**The annotated line.** For a long-channel n-channel transistor on a uniformly doped p-type body, the weak-inversion swing is

$$S\equiv\frac{dV_{GS}}{d\log_{10}I_D}=\frac{\ln 10\;\phi_t}{r}\left(1+\frac{C_{dep}+C_{it}}{C_{ox}}\right),\qquad r\simeq1-\frac{\phi_t}{2u},$$

with $\phi_t=kT/q$. Capacitances are per area, $q>0$, and potentials are measured from the neutral body. The surface potential is $\psi_s$, and $u=\psi_s-\phi_t$. Setting $r=1$ gives the short form $S=\ln 10\,\phi_t(1+C_{dep}/C_{ox})$ for a trap-free interface. The comments below derive each factor and then run the formula backwards, from swings to doping and trap density.

**1. Beside "$dV_{GS}$": which voltage moves the surface?**
Charge balance contains the gate-to-body voltage $V_{GB}=V_{GS}+V_{SB}$. The derivative is taken at fixed source-to-body voltage $V_{SB}$, so $dV_{GS}=dV_{GB}$. Body bias enters through the value of $\psi_s$ at which the derivative is evaluated.

**2. Beside "$C_{dep}$": where does the missing $\phi_t$ go?**
Take complete ionisation, Boltzmann statistics and a hole density $N_Ae^{-\psi/\phi_t}$. In weak inversion the electron charge is left out of the field. One integration of Poisson's equation gives the surface field:

$$E_s^2=\frac{2qN_A}{\varepsilon_s}\int_0^{\psi_s}\left(1-e^{-\psi/\phi_t}\right)d\psi=\frac{2qN_A}{\varepsilon_s}\left(\psi_s-\phi_t+\phi_te^{-\psi_s/\phi_t}\right).$$

Dropping the last exponential leaves $E_s=\sqrt{2qN_Au/\varepsilon_s}$. The holes in the edge of the depletion layer thus cost one $\phi_t$. The depletion charge has magnitude $\varepsilon_sE_s$, and its derivative is

$$C_{dep}=\frac{d}{d\psi_s}\sqrt{2q\varepsilon_sN_Au}=\sqrt{\frac{q\varepsilon_sN_A}{2u}}.$$

**3. Beside "$C_{it}$": why do traps add to $C_{dep}$?**
Let the interface hold $D_{it}$ states per area and energy, uniform over the energies involved and filled according to the electron quasi-Fermi potential $V$. A rise of $\psi_s-V$ by $\delta$ fills $qD_{it}\delta$ more states per area. Each takes up one electron, whether the state is donor-like or acceptor-like, so the charge changes by $-q^2D_{it}\delta$. Hence $C_{it}=q^2D_{it}$.

With the constant part of the trap charge absorbed in the flat-band voltage,

$$V_{GB}=V_{FB}+\psi_s+\frac{\sqrt{2q\varepsilon_sN_Au}+C_{it}(\psi_s-V)}{C_{ox}}.$$

At fixed $V$ this gives

$$n\equiv\frac{dV_{GB}}{d\psi_s}=1+\frac{C_{dep}+C_{it}}{C_{ox}}.$$

Depletion charge and trap charge both answer the same change of $\psi_s$. Their capacitances are therefore in parallel with each other, and the pair is in series with the oxide.

**4. Beside "$I_D$": from current to charge.**
For a gate-independent mobility $\mu$, drift and diffusion together give $I_D=\mu W|Q_i|\,dV/dy$, where $|Q_i|$ is the electron charge per area. Integration along the channel yields

$$I_D=\mu\frac{W}{L}\int_{V_{SB}}^{V_{SB}+V_{DS}}|Q_i|\,dV\;\longrightarrow\;\mu\frac{W}{L}|Q_i|V_{DS}$$

to leading order in $V_{DS}$, with $|Q_i|$ taken at the source. At fixed small $V_{DS}$ the logarithmic slopes of $I_D$ and $|Q_i|$ are equal.

The small drain bias has a purpose when traps are present. At fixed $V_{GB}$ the gate balance gives $d\psi_s/dV=C_{it}/(nC_{ox})$, so $\psi_s$ varies along the channel. To leading order in $V_{DS}$ this variation drops out.

**5. Beside "slowly varying prefactor": how slowly?**
The surface electron density is proportional to $e^{(\psi_s-V)/\phi_t}$. Below the surface the density falls with the local potential. With $dx=d\psi/E$ and $v=(\psi_s-\psi)/\phi_t$,

$$|Q_i|\propto e^{(\psi_s-V)/\phi_t}\int_0\frac{e^{-v}\,dv}{\sqrt{u-v\phi_t}}
\simeq\frac{e^{(\psi_s-V)/\phi_t}}{\sqrt u}\left(1+\frac{\phi_t}{2u}+\frac{3\phi_t^2}{4u^2}\right).$$

The expansion holds for $u\gg\phi_t$. The far end of the integral contributes exponentially small terms, which are dropped. Taking the logarithmic derivative gives

$$r\equiv\phi_t\frac{d\ln|Q_i|}{d\psi_s}=1-\frac{\phi_t}{2u}-\frac{\phi_t^2}{2u^2}+\dots$$

The first correction comes from the field: a stronger field squeezes the electron layer, so the charge grows less than the surface density does. The chain rule now completes the annotated line:

$$S=\ln10\,\frac{dV_{GB}/d\psi_s}{d\ln|Q_i|/d\psi_s}=\ln 10\,\phi_t\,\frac nr.$$

The term in $\phi_t^2$ is dropped from here on, and its effect on the inferred parameters is computed in comment 11.

**6. Beside "floor": what exactly is bounded?**
Both capacitances in the numerator are non-negative, so $n\ge1$. For $u>\phi_t/2$ the retained prefactor obeys $0<r<1$. Therefore $S>\ln10\,\phi_t$. At 300 K the floor is 59.5 mV per decade.

A thinner oxide lowers $n$ but leaves the Boltzmann factor unchanged. In the limit $n\to1$ the swing is still $\ln10\,\phi_t/r$, which approaches the floor as $\phi_t/u\to0$. The bound uses the premises above: Boltzmann-populated carriers, positive capacitances and a gate-independent mobility.

**7. Beside "$C_{dep}+C_{it}$": one swing cannot separate them.**
A single swing gives the sum of the two capacitances. Reverse body bias separates them: it raises $u$ and reduces $C_{dep}$, while a uniform $D_{it}$ keeps $C_{it}$ fixed.

*The inverse problem.* A model bulk silicon transistor has a 3 nm oxide and is held at 300 K. The following swings are made for this exercise and rounded as data are. They are local slopes, all taken at the same drain current and the same small drain bias.

| $V_{SB}$ (V) | $S$ (mV per decade) |
|---:|---:|
| 0 | 78.1 |
| 0.5 | 74.1 |
| 1.0 | 72.2 |
| 2.0 | 70.1 |

Each swing has an independent standard uncertainty of 0.1 mV per decade, rounding included. Find $N_A$ and $D_{it}$.

The static dielectric constant of silicon is 11.7 (300 K; compiled value, Ioffe Institute). The relative permittivity of the oxide is assumed to be 3.9, which gives $C_{ox}=$ 1.15 µF/cm². At the chosen current and zero body bias, $u_0=$ 0.70 V is assumed. The inferred doping and trap density therefore belong to this model.

**8. Beside "at the same drain current": what is held fixed?**
With a mobility taken to be independent of body bias as well, equal currents at equal $V_{DS}$ mean equal $|Q_i|$. To the leading prefactor, this fixes $u-V_{SB}-(\phi_t/2)\ln u$. For reading $i$,

$$u_i=u_0+V_{SB,i}+\frac{\phi_t}{2}\ln\frac{u_i}{u_0}.$$

The logarithm makes up for the thinner electron layer at higher field. Solving the equation gives $u=$ 1.207, 1.712 and 2.718 V for the three reverse biases.

Constant current also keeps the measurement at nearly the same trap energies. Between the first and last readings $\psi_s-V$ changes by 17.5 mV, less than $\phi_t$. The assumption of uniform $D_{it}$ is thus needed over this shift and the thermal width of the occupation function.

**9. Beside "infer": the formula becomes a straight line.**
Define

$$s_i=\sqrt{\frac{u_0}{u_i}},\qquad y_i=\frac{r_iS_i}{\ln10\,\phi_t}-1,\qquad r_i=1-\frac{\phi_t}{2u_i}.$$

The model then reads

$$y_i=a\,s_i+b,\qquad a=\frac{C_{dep}(u_0)}{C_{ox}},\qquad b=\frac{C_{it}}{C_{ox}}.$$

The slope belongs to the doping and the intercept to the traps. For four readings with mean $\bar s$, unweighted least squares gives

$$a=\sum_ip_iy_i,\quad b=\sum_ig_iy_i,\quad p_i=\frac{s_i-\bar s}{\sum_j(s_j-\bar s)^2},\quad g_i=\frac14-\bar s\,p_i.$$

| $V_{SB}$ (V) | $s_i$ | $y_i$ |
|---:|---:|---:|
| 0 | 1 | 0.288 |
| 0.5 | 0.762 | 0.231 |
| 1.0 | 0.640 | 0.204 |
| 2.0 | 0.508 | 0.172 |

The fit gives $a=$ 0.235 and $b=$ 0.0532. Inverting the definitions,

$$N_A=\frac{2u_0(aC_{ox})^2}{q\varepsilon_s},\qquad D_{it}=\frac{bC_{ox}}{q^2}.$$

The results are **$N_A=$ 6.15 × 10¹⁷ cm⁻³** and **$D_{it}=$ 3.82 × 10¹¹ cm⁻² eV⁻¹**. Each fitted swing differs from its reading by less than the stated uncertainty.

If the zero-bias swing alone were read as a trap-free one, the doping would come out as 9.26 × 10¹⁷ cm⁻³. The trap capacitance would have been booked as depletion capacitance.

The reduced swing $y=rS/(\ln10\,\phi_t)-1$ is plotted against $s=\sqrt{u_0/u}$ for the four readings, with $T=$ 300 K, $t_{ox}=$ 3 nm and $u_0=$ 0.70 V held fixed. The fitted line meets the vertical axis at $b=$ 0.0532, the share of the traps. The trap-free line through the zero-bias reading must pass through the origin, and it runs below the three readings taken with reverse bias.

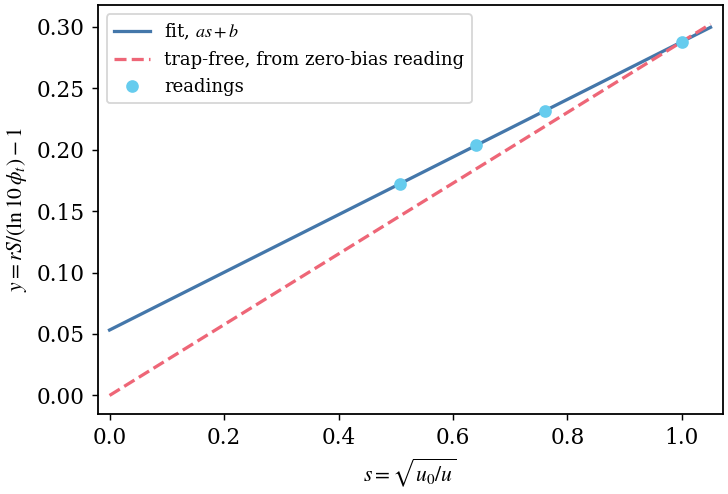

The depletion charge divided by $qN_A$ gives a depth of 38.4 nm at zero body bias and 75.6 nm at the largest bias. Uniform doping is therefore used as a premise down to the larger depth.

**10. Beside "uncertainty": how reading errors travel.**
With $u_i$ fixed, an error $\delta S_i$ changes $y_i$ by $r_i\delta S_i/(\ln10\,\phi_t)$. The estimators are linear in $y_i$. For independent readings with common standard uncertainty $\sigma_S$, writing $\eta=\sigma_S/(\ln10\,\phi_t)$,

$$\sigma_a^2=\eta^2\sum_i(p_ir_i)^2,\quad
\sigma_b^2=\eta^2\sum_i(g_ir_i)^2,\quad
\operatorname{cov}(a,b)=\eta^2\sum_ip_ig_ir_i^2.$$

These give $\sigma_a=$ 0.00457 and $\sigma_b=$ 0.00344, with correlation coefficient −0.970. The negative sign says that a steeper line needs a lower intercept to pass through the same readings. The sum $a+b$, which sets $n$ at zero body bias, has a standard uncertainty of 0.00149, smaller than that of either term.

Because $N_A\propto a^2$ and $D_{it}\propto b$, to first order

$$\frac{\sigma_{N_A}}{N_A}=\frac{2\sigma_a}{a},\qquad\frac{\sigma_{D_{it}}}{D_{it}}=\frac{\sigma_b}{b}.$$

The reading errors contribute 3.90 percent to $N_A$ and 6.46 percent to $D_{it}$.

**11. Beside "small correction": small in $S$, large in the answer.**
At zero body bias the prefactor changes the swing by the factor $1/r_0=$ 1.019. Setting $r_i=1$ in the analysis, with the same $u_i$, multiplies the inferred $N_A$ by 1.35 and the inferred $D_{it}$ by 0.723.

The reason is that $1-r_i$ falls as $1/u_i$, faster than $C_{dep}\propto1/\sqrt{u_i}$. Omitting the correction therefore steepens the line and lowers the intercept. The resulting shift of $a$ exceeds five times $\sigma_a$, and that of $b$ exceeds three times $\sigma_b$.

The next term of $r$ can be tested in the same way. Including $-\phi_t^2/(2u_i^2)$ at fixed $u_i$ changes $a$ by −0.00175 and $b$ by 9.29 × 10⁻⁴. Both changes are smaller in magnitude than the corresponding standard uncertainties from the readings.

**12. Beside "assumed": errors shared by all readings.**
Errors in $u_0$, $C_{ox}$ and $T$ do not average out over the four readings. Take their standard uncertainties, assumed and independent, as 0.03 V, 2 percent and 1 K.

*Surface potential.* A change of $u_0$ alters every $u_i$, $s_i$ and $r_i$, so the fit is repeated. Raising $u_0$ by its uncertainty multiplies $N_A$ by 1.10 and $D_{it}$ by 0.900.

*Oxide capacitance.* At fixed $a$ and $b$, $N_A\propto C_{ox}^2$ and $D_{it}\propto C_{ox}$. The relative error is doubled in the first and unchanged in the second.

*Temperature.* With $u_i$ held fixed, differentiation of $y_i$ gives

$$\delta y_i=-\frac{S_i}{\ln10\,\phi_t}\frac{\delta T}{T}.$$

The weights $p_i$ and $g_i$ carry this change into $a$ and $b$. A thermometer that reads too low makes part of the thermal swing look like trap capacitance.

| Source | $N_A$ (percent) | $D_{it}$ (percent) |
|---|---:|---:|
| Swing readings | 3.90 | 6.46 |
| $u_0$ | 9.67 | 10.0 |
| $C_{ox}$ | 4 | 2 |
| $T$ | 0.775 | 6.51 |
| Combined | 11.2 | 13.7 |

The last row is the root of the sum of squares. In absolute terms the combined standard uncertainties are 6.88 × 10¹⁶ cm⁻³ for the doping and 5.25 × 10¹⁰ cm⁻² eV⁻¹ for the trap density.

**13. Beside "weak inversion": is the electron charge small enough?**
If electron charge is restored to the gate balance, it adds $C_i=d|Q_i|/d\psi_s<|Q_i|/\phi_t$ to the numerator of $n$. The current bounds this term. Along the channel,

$$\frac{d\ln|Q_i|}{dV}=-\frac1{\phi_t}\left(1-r\frac{d\psi_s}{dV}\right)\ge-\frac1{\phi_t},$$

because $r$ and $d\psi_s/dV$ are non-negative. Integration of this inequality gives, at the source,

$$|Q_i|\le\frac{I_DL}{\mu W\phi_t\left(1-e^{-V_{DS}/\phi_t}\right)}.$$

For the model device assume $I_D=$ 0.100 nA, $V_{DS}=$ 10 mV, $W/L=$ 10 and $\mu=$ 300 cm²/(V s). Then $C_i/C_{ox}$ is below 1.35 × 10⁻⁴, which is less than a tenth of $\sigma_b$.

**14. Beside the zero-bias reading: where do the millivolts come from?**
The fitted swing can be split as

$$S_0=\ln10\,\phi_t\left[1+a+b+(1+a+b)\left(\frac1{r_0}-1\right)\right].$$

The thermal floor supplies 59.5 mV per decade, depletion 14.0, traps 3.17, and the prefactor 1.44. Removing the traps at the same $u_0$ would leave a swing of 74.9 mV per decade, still above the floor.